## How the smallest isolation resistor responds to a changed circuit

**Question.** A high-speed receiver has a primary clamp at its pad, a series resistor $R$ from pad to gate, and a secondary clamp from gate to ground. Signal speed limits $R$ to at most 50 ohm. Predict how the smallest resistor that protects the gate responds to each of these changes, made one at a time:

- (a) the pad voltage during the discharge rises by 1 V;
- (b) the turn-on voltage of the secondary clamp rises by 1 V;
- (c) the permitted gate voltage falls by 1 V;
- (d) the secondary clamp is made twice as wide;
- (e) the resistor limit is cut to 30 ohm;
- (f) the pad voltage is no longer held fixed, because the primary clamp has resistance.

The circuit is a model system with these assumed values:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Pad voltage during the discharge | $V_p$ | 9 V |
| Highest permitted gate voltage | $V_{ox}$ | 5 V |
| Turn-on voltage of the secondary clamp | $V_2$ | 1.5 V |
| On-resistance of the secondary clamp | $R_2$ | 30 ohm |

Voltages are measured from ground, and the current $I$ counts as positive from the pad through $R$ into the secondary clamp. That clamp carries no current below $V_2$; when it conducts, the gate voltage is $V_g=V_2+R_2I$. The gate takes no current in the steady state considered, and $V_2<V_{ox}<V_p$.

### The starting point

**Lecturer:** Put the gate exactly at its limit. What current does the secondary clamp carry?

**Student:** From its characteristic,

$$I_{ox}=\frac{V_{ox}-V_2}{R_2}.$$

**Lecturer:** The same current flows through the series resistor, which must drop the remaining voltage $V_p-V_{ox}$. Hence

$$R_{min}=\frac{V_p-V_{ox}}{I_{ox}}=R_2\,\frac{V_p-V_{ox}}{V_{ox}-V_2}.$$

**Student:** That finds one resistor that puts the gate on the limit. Why should every larger one be safe?

**Lecturer:** Take any $R$. The loop from pad to ground gives $V_p=RI+V_2+R_2I$, so

$$V_g=V_2+R_2\,\frac{V_p-V_2}{R+R_2}.$$

Since $V_p>V_2$, this falls as $R$ grows. It equals $V_{ox}$ at $R_{min}$, so $V_g\le V_{ox}$ holds exactly when $R\ge R_{min}$.

**Student:** With the assumed values, the clamp current at the limit is 117 mA and $R_{min}$ is 34.3 ohm. That fits under 50 ohm.

**Lecturer:** For the predictions, name two voltages: the drop $D=V_p-V_{ox}$ and the headroom $H=V_{ox}-V_2$. Then $R_{min}=R_2D/H$. Here $D$ is 4 V and $H$ is 3.50 V. Write $\delta$ for the step of 1 V.

### (a) A higher pad voltage

**Student:** The gate limit and the clamp are untouched, so $I_{ox}$ stays the same. The resistor has to drop $\delta$ more at the same current. The requirement rises, in proportion to $\delta$.

**Lecturer:** And the size?

**Student:** The extra resistance is $\delta/I_{ox}$, or

$$\Delta R_a=\frac{R_2\,\delta}{H}.$$

That is 8.57 ohm, which takes $R_{min}$ to 42.9 ohm. As a factor it is $1+\delta/D$, here 1.25. The design still fits.

### (b) A higher clamp turn-on voltage

**Student:** Now I object to raising the requirement at all. A clamp that turns on later draws less current at a given gate voltage. Isn't less current easier on the circuit?

**Lecturer:** Which element uses that current to protect the gate?

**Student:** The series resistor. Its drop is $RI$. With less current at the gate limit, it needs more resistance to drop the same $D$. So the requirement rises after all.

**Lecturer:** Estimate the size from the slope first.

**Student:** The derivative is $\partial R_{min}/\partial V_2=R_2D/H^2$. Times $\delta$, that gives 9.80 ohm.

**Lecturer:** Now use the whole step. The headroom becomes $H-\delta$, so

$$\Delta R_b=R_2D\left(\frac1{H-\delta}-\frac1H\right)=R_{min}\,\frac{\delta}{H-\delta}.$$

**Student:** This gives 13.7 ohm, more than the slope predicted, because the denominator has shrunk from $H$ to $H-\delta$. The new requirement is 48 ohm, a factor $H/(H-\delta)$ of 1.40. It still fits under the limit.

### (c) A lower permitted gate voltage

**Student:** This is another step of the same size. Why would it do anything worse than the first two?

**Lecturer:** Follow $V_{ox}$ through the formula. Where does it appear?

**Student:** In both places. Lowering it increases the drop to $D+\delta$ and reduces the headroom to $H-\delta$. Both push the requirement up. So I add the increments from (a) and (b)?

**Lecturer:** Look at how the two changes enter:

$$\frac{R_c}{R_{min}}=\frac{D+\delta}{D}\,\frac{H}{H-\delta}.$$

The first factor is that of (a), the second that of (b). They multiply.

**Student:** Then the factor is 1.75, and the requirement becomes 60 ohm. The increase is 25.7 ohm, whereas adding the two earlier increases would give 22.3 ohm.

**Lecturer:** The difference is the product term: the larger drop must be produced with the smaller current.

**Student:** And now the requirement exceeds 50 ohm. Suppose I install the largest permitted resistor anyway?

**Lecturer:** Use the expression for $V_g$. It contains no $V_{ox}$, so the gate does not know that its limit has moved. At 50 ohm it sits at 4.31 V, above the new limit of 4 V. The changed design fails.

How large a step $\delta$ can each of the changes (a), (b) and (c) take before the required resistor exceeds the limit? The plot shows the requirement against $\delta$ for each change made alone, with $R_2$ fixed at 30 ohm, the other voltages at their assumed values and the limit at 50 ohm. The line for (a) is straight and reaches the limit at 1.83 V, while the curves for (b) and (c) bend upwards and reach it earlier, at 1.10 V and 0.688 V.

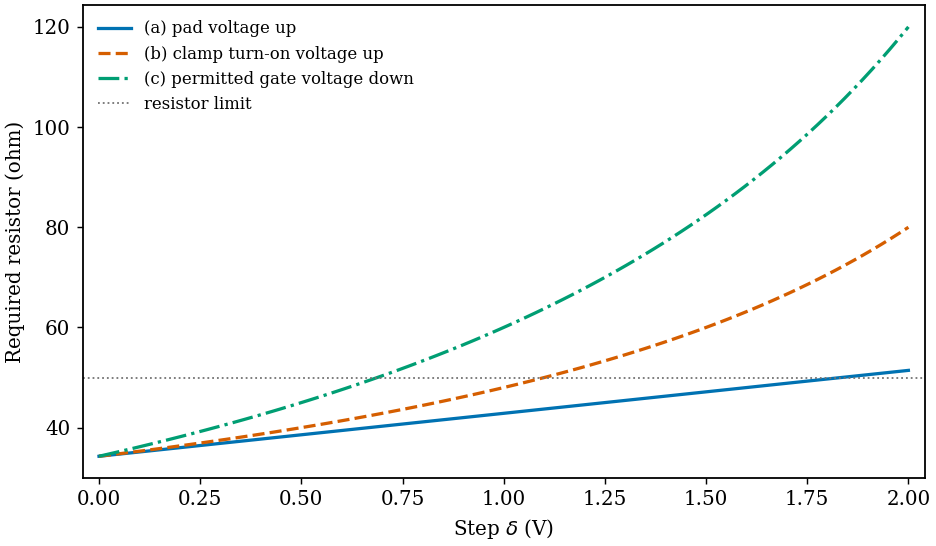

### (d) A clamp twice as wide

**Lecturer:** Assume that $R_2$ is inversely proportional to the width and that $V_2$ does not depend on it.

**Student:** At the gate limit the wider clamp carries twice the current, so half the series resistance produces the same drop. The requirement falls to 17.1 ohm. But the wider clamp also has more capacitance. Haven't I just exchanged one speed problem for another?

**Lecturer:** Calculate it. For signals below $V_2$, treat the clamp as a capacitance $C_2$ proportional to its width, beside a gate capacitance $C_g$. Let an ideal voltage source drive the pad. The current through $R$ charges both capacitances, so the time constant is $\tau=R(C_2+C_g)$. With $R=R_{min}$ and the width multiplied by $k$,

$$\tau(k)=\frac{R_2D}{kH}\,(kC_2+C_g)=\frac{R_2D}{H}\left(C_2+\frac{C_g}{k}\right).$$

**Student:** The clamp's own part does not change, since its capacitance grows as the resistor shrinks. The gate's part falls. So the total becomes shorter.

**Lecturer:** Put in assumed capacitances of 40 fF for the original clamp and 20 fF for the gate.

**Student:** Doubling the width takes $\tau$ from 2.06 ps to 1.71 ps. The resistor halves, but the time constant does not.

**Lecturer:** In this model it cannot fall below $R_2DC_2/H$, which is 1.37 ps, however wide the clamp becomes.

### (e) A stricter resistor limit

**Student:** A stricter limit must change the required resistance, surely?

**Lecturer:** Does the limit appear in $R_{min}$?

**Student:** No. The requirement stays at 34.3 ohm. What changes is whether I can meet it.

**Lecturer:** Then ask which pad voltage can still be tolerated. With the largest permitted resistor $R_{lim}$ installed and the gate at its limit,

$$V_{p,max}=V_{ox}+I_{ox}R_{lim}.$$

**Student:** Less resistance at the same current means a smaller drop, so the tolerated pad voltage falls by $I_{ox}$ times the cut in resistance. That is 2.33 V, from 10.8 V to 8.50 V. The pad is at 9 V, so the receiver is no longer protected.

### (f) A primary clamp with resistance

**Student:** My last objection concerns the fixed pad voltage. If the discharge supplies a fixed current $I_0$, a larger $R$ sends more of it through the primary clamp and raises the pad. Doesn't that increase the requirement?

**Lecturer:** Compare with the right reference. Let the primary clamp obey $V_p=V_1+R_1I_1$, with $I_1=I_0-I$. Choose $V_1$ so that the pad would be at the original 9 V if the secondary branch drew nothing. Call that voltage $V_{p0}=V_1+R_1I_0$. Then

$$V_p=V_{p0}-R_1I.$$

**Student:** So the branch current pulls the pad below $V_{p0}$. A larger $R$ lets it rise back towards $V_{p0}$, but not above. The requirement should therefore fall compared with a pad fixed at $V_{p0}$.

**Lecturer:** By how much?

**Student:** The loop equation becomes $V_{p0}=(R_1+R)I+V_2+R_2I$. So $R_1$ acts in series with $R$, and the two together must supply the old requirement:

$$R_f=R_2\,\frac{V_{p0}-V_{ox}}{V_{ox}-V_2}-R_1.$$

With an assumed $R_1$ of 2 ohm, the requirement falls by exactly that amount, to 32.3 ohm.

**Lecturer:** Check that the primary clamp really conducts. Assume $I_0$ is 1.5 A.

**Student:** The branch draws most at $R=0$, where its current is $(V_{p0}-V_2)/(R_1+R_2)$, or 0.234 A. This is less than $I_0$, so $I_1$ stays positive for every $R\ge0$ and the linear characteristic applies.

### The answers together

| Change | Required resistor (ohm) | Change (ohm) | Within the limit? |
|---|---|---|---|
| None | 34.3 | 0 | yes |
| (a) Pad voltage up | 42.9 | +8.57 | yes |
| (b) Clamp turn-on voltage up | 48 | +13.7 | yes |
| (c) Permitted gate voltage down | 60 | +25.7 | no |
| (d) Clamp width doubled | 17.1 | −17.1 | yes |
| (e) Resistor limit cut | 34.3 | 0 | no |
| (f) Primary clamp with resistance | 32.3 | −2 | yes |

**Student:** So for each change I ask two things: what voltage must the resistor drop, and what current does the clamp give it at the gate limit?

**Lecturer:** Yes. Their ratio is the required resistance.